\section*{Model and conventions}

I consider a hafnium zirconium oxide film of thickness $\ell$ on a grounded bottom electrode, with a conducting probe as the top electrode of the capacitor. The tip displacement $z$ is positive upward, away from the film. The voltage of the probe relative to the bottom electrode is
\begin{equation}
V(t)=V_{dc}+V_{ac}\cos\omega t .
\end{equation}
I define the signed response $\chi$ as the coefficient of $\cos\omega t$ in the steady motion $z(t)$, divided by $V_{ac}$. A positive $\chi$ means that the tip is high when the voltage is high. Units are SI and the temperature is fixed.

The probe couples to the film through two elements, a contact and a gap, which share $z$ and $V$. The contact is the column of film under the apex, held closed by a preload. Its tension $N$, counted from the preloaded state, and the charge $Q_c$ that it holds on the probe obey
\begin{equation}\label{contact}
N=k_c(z-dV),\qquad Q_c=Q_0+C_cV+dN .
\end{equation}
Here $k_c$ is the contact stiffness, $C_c$ the capacitance at constant tension and $Q_0$ a constant. The signed piezoelectric coefficient $d$ is the rise of the surface per volt at constant tension. The first relation contains the converse effect and the second the direct effect. I use the same $d$ in both, which makes $N\,\mathrm{d}z+V\,\mathrm{d}Q_c$ a total differential.

The gap element stands for the rest of the probe. I model it as a flat plate of area $A$, rigidly joined to the tip, at a height $g+z$ above the film, with vacuum in between and no edge fields. Under the plate the film is a rigid linear dielectric of relative permittivity $\varepsilon$. Its top face carries a fixed sheet charge $\sigma$, the sum of the bound polarisation charge and any compensating charge. The electrostatic potential of the plate is $V-V_c$, where the contact potential $V_c$ is the work function of the probe minus that of the bottom electrode, divided by the elementary charge.

I write $C(z)$ for the capacitance between plate and bottom electrode, $C_z$ and $C_{zz}$ for its derivatives, and $C'=C_z(0)$. The local-force premise is that the whole electrostatic force acts on the single coordinate $z$, which is also the detected displacement. The lever is a spring $k_l$ between the tip and a fixed support. The origin of $z$ is the equilibrium of lever and contact at $V=0$, with the force on the plate left out. A displacement of the tip strains both springs, so the effective stiffness is their sum. The result I want, for frequencies far below the contact resonance, is
\begin{equation}\label{result}
\chi=d_{\mathrm{eff}}+\frac{C'}{K}\,(V_{dc}-V_s),\qquad
K=k_c+k_l,\qquad d_{\mathrm{eff}}=\frac{k_c}{K}\,d ,
\end{equation}
where each route has to supply the surface potential $V_s$.

\section*{Route A: field, stress and equation of motion}

In this route I find the force on the probe and solve for the motion. Let $E_f$ and $E_g$ be the upward field components in the film and in the gap under the plate. The potential drop between the electrodes and Gauss's law at the top face of the film give
\begin{equation}
E_f\ell+E_g(g+z)=-(V-V_c),\qquad
\varepsilon_0E_g-\varepsilon\varepsilon_0E_f=\sigma .
\end{equation}
The second equation gives $E_f=(E_g-\sigma/\varepsilon_0)/\varepsilon$. Putting this into the first, I obtain
\begin{equation}\label{field}
E_g=-\frac{V-V_s}{h+z},\qquad
h=g+\frac{\ell}{\varepsilon},\qquad
V_s=V_c+\frac{\sigma\ell}{\varepsilon\varepsilon_0}.
\end{equation}
Thus $V_s$ is the probe voltage that removes the field from the gap, and it does not depend on $z$. The lower face of the plate carries the charge $-\varepsilon_0AE_g$, whose derivative with respect to $V$ is the capacitance:
\begin{equation}\label{cap}
C(z)=\frac{\varepsilon_0A}{h+z},\qquad C'=-\frac{\varepsilon_0A}{h^2}<0 .
\end{equation}

The Maxwell stress on a conductor in vacuum is $\varepsilon_0E^2/2$ along the outward normal. That normal points down on the lower face of the plate, so the upward force is
\begin{equation}\label{force}
F_{es}=-\frac{\varepsilon_0A}{2}E_g^2=\frac12\,C_z(z)\,(V-V_s)^2 .
\end{equation}
It attracts the plate toward the film for either sign of $V-V_s$.

I give the tip an effective mass $m$ and a viscous damping coefficient $\Gamma>0$. The lever exerts the force $-k_lz$, and the contact exerts $-N$, since tension pulls the tip down. I now take $|z|\ll h$ and a force gradient $\partial F_{es}/\partial z$ small against $K$, and replace $C_z(z)$ by $C'$. Newton's law with the first of Eqs.~\eqref{contact} becomes
\begin{equation}\label{newton}
m\ddot z+\Gamma\dot z+Kz=k_cd\,V+\frac12\,C'(V-V_s)^2 .
\end{equation}
With the bias offset $U=V_{dc}-V_s$, the square is
\begin{equation}
(V-V_s)^2=U^2+\frac{V_{ac}^2}{2}+2UV_{ac}\cos\omega t+\frac{V_{ac}^2}{2}\cos2\omega t .
\end{equation}
The right side of Eq.~\eqref{newton} is therefore $F_0+F_1\cos\omega t+F_2\cos2\omega t$, with
\begin{equation}\label{harm}
\begin{aligned}
F_0&=k_cd\,V_{dc}+\frac{C'}{2}\Bigl(U^2+\frac{V_{ac}^2}{2}\Bigr),\\
F_1&=(k_cd+C'U)\,V_{ac},\qquad F_2=\frac{C'V_{ac}^2}{4}.
\end{aligned}
\end{equation}
The cross term of the square puts an electrostatic force at the frequency of the piezoelectric drive, and this term is the artefact.

Equation~\eqref{newton} is linear in $z$, so each harmonic is answered separately. I define the contact resonance $\omega_0=\sqrt{K/m}$, the damping ratio $\zeta=\Gamma/(2\sqrt{mK})$ and $r=\omega/\omega_0$. After the free motion has decayed,
\begin{equation}
z=\frac{F_0}{K}+\frac1K\,\mathrm{Re}\bigl[F_1H(r)e^{i\omega t}+F_2H(2r)e^{2i\omega t}\bigr],
\qquad H(r)=\frac{1}{1-r^2+2i\zeta r}.
\end{equation}
Reading off the coefficient of $\cos\omega t$ and dividing by $V_{ac}$, I find
\begin{equation}\label{dyn}
\chi=\Bigl(\frac{k_cd}{K}+\frac{C'U}{K}\Bigr)\mathrm{Re}\,H,\qquad
\mathrm{Re}\,H=\frac{1-r^2}{(1-r^2)^2+4\zeta^2r^2}.
\end{equation}
For small $r$ the last factor is $1+(1-4\zeta^2)r^2+O(r^4)$. In the limit $r\to0$, Eq.~\eqref{dyn} is Eq.~\eqref{result}.

Both terms carry the same factor $H$. In this model a change of frequency therefore leaves their ratio unchanged, and the electrostatic part of the first harmonic vanishes at $V_{dc}=V_s$ at every frequency. The force $F_2$ does not contain $U$ and persists at that bias.

\section*{Route B: reciprocity and a count of charge}

In this route I use neither the stress nor an equation of motion. I apply a test force to the tip at fixed voltage, count the charge that flows onto the probe, and convert the count into a displacement by a Maxwell relation.

Let $f$ be an external upward force on the tip, $Q$ the total charge on the probe and $\Psi$ the Helmholtz free energy of lever, contact and gap. For reversible isothermal changes, the work of the force and of the voltage source gives
\begin{equation}
\mathrm{d}\Psi=f\,\mathrm{d}z+V\,\mathrm{d}Q .
\end{equation}
Two Legendre transforms have the differentials
\begin{equation}
\mathrm{d}(\Psi-fz-VQ)=-z\,\mathrm{d}f-Q\,\mathrm{d}V,\qquad
\mathrm{d}(\Psi-VQ)=f\,\mathrm{d}z-Q\,\mathrm{d}V .
\end{equation}
Equality of the mixed second derivatives yields
\begin{equation}\label{maxwell}
\Bigl(\frac{\partial z}{\partial V}\Bigr)_f=\Bigl(\frac{\partial Q}{\partial f}\Bigr)_V,\qquad
\Bigl(\frac{\partial f}{\partial V}\Bigr)_z=-\Bigl(\frac{\partial Q}{\partial z}\Bigr)_V .
\end{equation}
I take a drive slow enough for the system to pass through equilibrium states, and small enough for a first-order expansion about the static position $z_0$ at $V=V_{dc}$ and $f=0$. Then $\chi=(\partial z/\partial V)_f$. The first relation says that displacement per volt equals charge per unit force, and the chain rule turns it into
\begin{equation}\label{recip}
\chi=\frac{1}{K_V}\Bigl(\frac{\partial Q}{\partial z}\Bigr)_V,\qquad
K_V=\Bigl(\frac{\partial f}{\partial z}\Bigr)_V .
\end{equation}
I require a stable equilibrium, $K_V>0$, so that $f$ can replace $z$ as the independent variable.

The charge is $Q=Q_c+Q_p$, with $Q_p$ on the plate. To find $Q_p$ I use Green's reciprocity theorem for conductors in linear dielectrics. In an auxiliary state I remove the sheet charge and hold the plate at unit potential. Gap and film are then capacitors in series, $C_g=\varepsilon_0A/(g+z)$ and $C_f=\varepsilon\varepsilon_0A/\ell$. The capacitance, and the fraction $w$ of the plate potential found at the top face of the film, are
\begin{equation}
C=\frac{C_gC_f}{C_g+C_f}=\frac{\varepsilon_0A}{g+z+\ell/\varepsilon},\qquad
w=\frac{C}{C_f}.
\end{equation}
The theorem equates the actual charges weighted by the auxiliary potentials to the auxiliary charges weighted by the actual potentials. The grounded electrode drops out of both sums, leaving
\begin{equation}\label{green}
Q_p+\sigma Aw=C\,(V-V_c).
\end{equation}
Solving for the plate charge, I get
\begin{equation}
Q_p=C(z)\,(V-V_s),\qquad V_s=V_c+\frac{\sigma A}{C_f}=V_c+\frac{\sigma\ell}{\varepsilon\varepsilon_0}.
\end{equation}
Here $V_s$ appears as the voltage at which the plate is uncharged at every height, and it agrees with Eq.~\eqref{field}.

Raising the tip by $\delta z$ at fixed voltage adds the tension $k_c\,\delta z$ to the contact. By the direct effect, the charge $dk_c\,\delta z$ flows onto the probe. The same motion changes the plate charge by $C_z(V-V_s)\,\delta z$. The sum gives
\begin{equation}\label{count}
\Bigl(\frac{\partial Q}{\partial z}\Bigr)_V=k_cd+C_z(z)\,(V-V_s).
\end{equation}

The stiffness $K_V$ follows from the same count. I differentiate the second of Eqs.~\eqref{maxwell} with respect to $z$ and insert Eq.~\eqref{count}:
\begin{equation}
\Bigl(\frac{\partial K_V}{\partial V}\Bigr)_z=-C_{zz}(z)\,(V-V_s).
\end{equation}
At $V=V_s$ the uncharged plate can be moved without changing any field, so the stiffness there is that of the two springs, $K$. Integration from $V_s$ to $V$ gives $K_V=K-C_{zz}(V-V_s)^2/2$. Equation~\eqref{recip} at the operating point is then
\begin{equation}\label{full}
\chi=\frac{k_cd+C_z(z_0)\,(V_{dc}-V_s)}{K-\frac12C_{zz}(z_0)\,(V_{dc}-V_s)^2}.
\end{equation}
This reduces to Eq.~\eqref{result} under the two conditions
\begin{equation}\label{small}
|z_0|\ll h,\qquad \eta=\frac{C_{zz}(z_0)\,(V_{dc}-V_s)^2}{2K}\ll1 .
\end{equation}
At $V_{dc}=V_s$ both capacitive terms in Eq.~\eqref{full} vanish, whatever $z_0$ is. The small-signal response at that bias is thus $k_cd/K$ even without the conditions~\eqref{small}.

\section*{The null bias and a pair of opposite domains}

I abbreviate the slope of Eq.~\eqref{result} as $\beta=C'/K$, which is negative with my sign of $z$. The artefact is $\beta U$, and the null bias at which it vanishes is $V_{dc}=V_s$. For $d\neq0$ the ratio of artefact to piezoelectric term is $C'U/(k_cd)$, in which the lever stiffness has cancelled. The artefact stays below a fraction $p$ of $|d_{\mathrm{eff}}|$ when
\begin{equation}\label{window}
|V_{dc}-V_s|<p\,\frac{k_c|d|}{|C'|}.
\end{equation}
The total response vanishes at a different bias,
\begin{equation}\label{zero}
V_{dc}=V_s-\frac{d_{\mathrm{eff}}}{\beta},
\end{equation}
where the artefact cancels the piezoelectric term.

A bias sweep on one domain gives a slope and an intercept for the three unknowns $d_{\mathrm{eff}}$, $\beta$ and $V_s$. Replacing $V_s$ by $V_s+v$ and $d_{\mathrm{eff}}$ by $d_{\mathrm{eff}}+\beta v$ leaves the line unchanged for any $v$. One such sweep therefore cannot separate $d_{\mathrm{eff}}$ from $V_s$.

I call two domains opposite when their coefficients are $d=\pm d_0$ with $d_0>0$, and I write $D=k_cd_0/K$ for $d_{\mathrm{eff}}$ of the positive one. If they share $C'$, $K$ and $V_s$, their responses at the same bias are $\chi_\pm=\pm D+\beta U$. Hence
\begin{equation}\label{pair}
\frac{\chi_+-\chi_-}{2}=D,\qquad
\frac{\chi_++\chi_-}{2}=\beta\,(V_{dc}-V_s).
\end{equation}
Half the difference gives the effective coefficient at any bias, and the zero of half the sum locates $V_s$. Since $\chi_+^2-\chi_-^2=4D\beta U$, the null bias is also the one bias at which the two amplitudes are equal.

The signs have to be kept in Eq.~\eqref{pair}. For $|\beta U|<D$ the two responses have opposite signs and their amplitudes add to $2D$. For $|\beta U|>D$ they have the same sign and their amplitudes add to $2|\beta U|$. The mean amplitude is therefore
\begin{equation}\label{amp}
\frac{|\chi_+|+|\chi_-|}{2}=\max\bigl(D,|\beta U|\bigr).
\end{equation}

To see what the sharing premise does, I keep $K$ common but allow slopes $\bar\beta\pm\delta\beta$ and surface potentials $\bar V_s\pm\delta V_s$ on the two domains. Subtracting the two responses gives
\begin{equation}\label{unequal}
\frac{\chi_+-\chi_-}{2}=D+\delta\beta\,(V_{dc}-\bar V_s)-\bar\beta\,\delta V_s .
\end{equation}
Unequal slopes make the half-difference depend on bias. Unequal surface potentials add a constant, which remains even for $D=0$. Parallel lines $\chi_\pm(V_{dc})$ thus establish a common slope but not a common $V_s$. By Eq.~\eqref{field}, domains with the same $V_c$, $\ell$ and $\varepsilon$ share $V_s$ when their net sheet charges are equal.

\section*{Numbers for a model film}

All film and probe parameters here are assumed round values, so the results belong to the model and not to the material. For the film I assume $\ell=10$~nm, $\varepsilon=30$ and $d_0=5$~pm/V. For the probe I assume $k_c=100$~N/m, $k_l=3$~N/m and a square plate of side $300$~nm at $g=30$~nm. I also assume $V_c=0.8$~V and, at first, $\sigma=0$ on both domains, so that $V_s=V_c$.

These values give $h=30.3$~nm, $C'=-0.866$~nF/m and $K=103$~N/m. The slope is $\beta=-8.41$~pm/V$^2$ and the effective coefficient is $D=4.85$~pm/V. Equation~\eqref{result} yields the following responses, in pm/V.

\begin{center}
\begin{tabular}{rrrrr}
$V_{dc}$ (V) & $\chi_+$ & $\chi_-$ & half-sum & half-difference\\
\hline
$0$ & $11.58$ & $1.87$ & $6.73$ & $4.85$\\
$0.5$ & $7.38$ & $-2.33$ & $2.52$ & $4.85$\\
$0.8$ & $4.85$ & $-4.85$ & $0$ & $4.85$\\
$1.5$ & $-1.03$ & $-10.74$ & $-5.89$ & $4.85$
\end{tabular}
\end{center}

At zero bias the artefact exceeds $D$, so both domains respond with a positive sign, and the mean amplitude of Eq.~\eqref{amp} returns the artefact. By Eq.~\eqref{zero}, $\chi_-$ passes through zero at $0.223$~V and $\chi_+$ at $1.38$~V, although neither polarisation changes. The two responses have opposite signs between these biases. To hold the artefact below $10$\,\% of $D$, Eq.~\eqref{window} requires a bias within $57.7$~mV of $V_s$.

Over what range of bias does a pair of opposite domains return $D$ if only the amplitudes are kept? The plot shows $\chi_\pm$ from Eq.~\eqref{result} against $V_{dc}$, with their half-difference and mean amplitude, for $D=4.85$~pm/V, $\beta=-8.41$~pm/V$^2$ and a common $V_s=0.8$~V. The signed half-difference equals $D$ at every bias, whereas the mean amplitude does so only between the zeros at $0.223$ and $1.38$~V and follows the artefact $|\beta U|$ outside them.

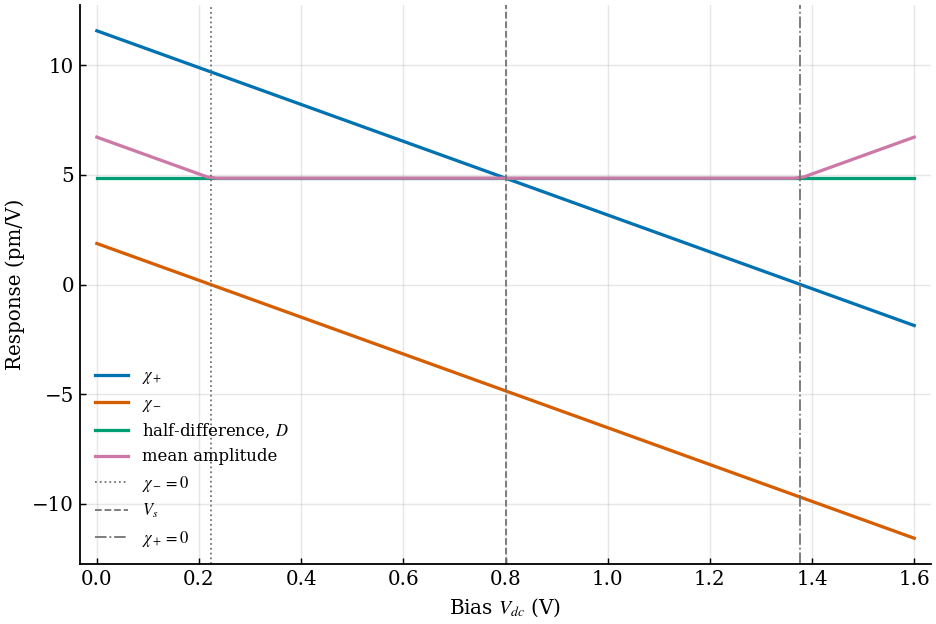

To size the terms dropped in Eq.~\eqref{result}, I solve the static balance $Kz_0=k_cd\,V_{dc}+C_z(z_0)U^2/2$ for the positive domain at zero bias. It gives $z_0=-2.69$~pm and $\eta=0.018$\,\%, and Eq.~\eqref{full} exceeds Eq.~\eqref{result} by $0.028$\,\%. With an assumed resonance $\omega_0/2\pi=300$~kHz and an assumed $\zeta=0.01$, a drive at $20$~kHz raises the response by $0.45$\,\% through Eq.~\eqref{dyn}.

Finally I assume incomplete compensation, with $\sigma=\mp\sigma_0$ on the positive and negative domains and $\sigma_0=0.005$~C/m$^2$. Then $\delta V_s=-0.188$~V and $\delta\beta=0$. Equation~\eqref{unequal} gives a half-difference of $3.27$~pm/V at every bias, which is $33$\,\% below $D$.

\section*{What each route assumes}

\paragraph{Both routes.} The mechanics has one coordinate, on which the whole electrostatic force acts and which is the detected displacement. The contact stays closed and is linear, with constant $k_c$ and $d$. The film under the plate is a rigid linear dielectric, and one domain spans both contact and plate. The polarisation and the sheet charge stay fixed during the drive and the bias sweep, so $d$ and $V_s$ do not depend on voltage or time. No current leaks through the film.

\paragraph{Route A.} I used the converse piezoelectric relation, the planar field and the Maxwell stress, together with one mass and a viscous damping that acts on the tip. I replaced $C_z(z)$ by $C'$ before solving, which requires $|z|\ll h$ and a force gradient small against $K$ throughout the cycle. Within that premise $V_{ac}$ need not be small, because the square in Eq.~\eqref{newton} was expanded without truncation. The condition $r\ll1$ entered at the last step, as $\mathrm{Re}\,H\to1$. I used neither the direct effect nor a free energy. This route supplies the frequency factor and the second harmonic.

\paragraph{Route B.} I used the direct piezoelectric relation, Green's reciprocity theorem and a free energy that is a smooth function of state. The drive has to be reversible, quasi-static and small, and the equilibrium has to be stable, $K_V>0$. No mass, damping or stress entered. The conditions~\eqref{small} were imposed at the last step, so this route supplies the electrostatic change of stiffness in Eq.~\eqref{full} and shows that the small-signal null at $V_{dc}=V_s$ survives the curvature of $C(z)$.

\paragraph{The domain pair.} Equation~\eqref{pair} needs further premises that neither route supplies. The two coefficients must be equal and opposite, the two responses must be taken with their signs at the same bias, and the domains must share $C'$, $K$ and $V_s$. Under these premises the artefact cancels in the difference, and half that difference is $d_{\mathrm{eff}}$ of the positive domain.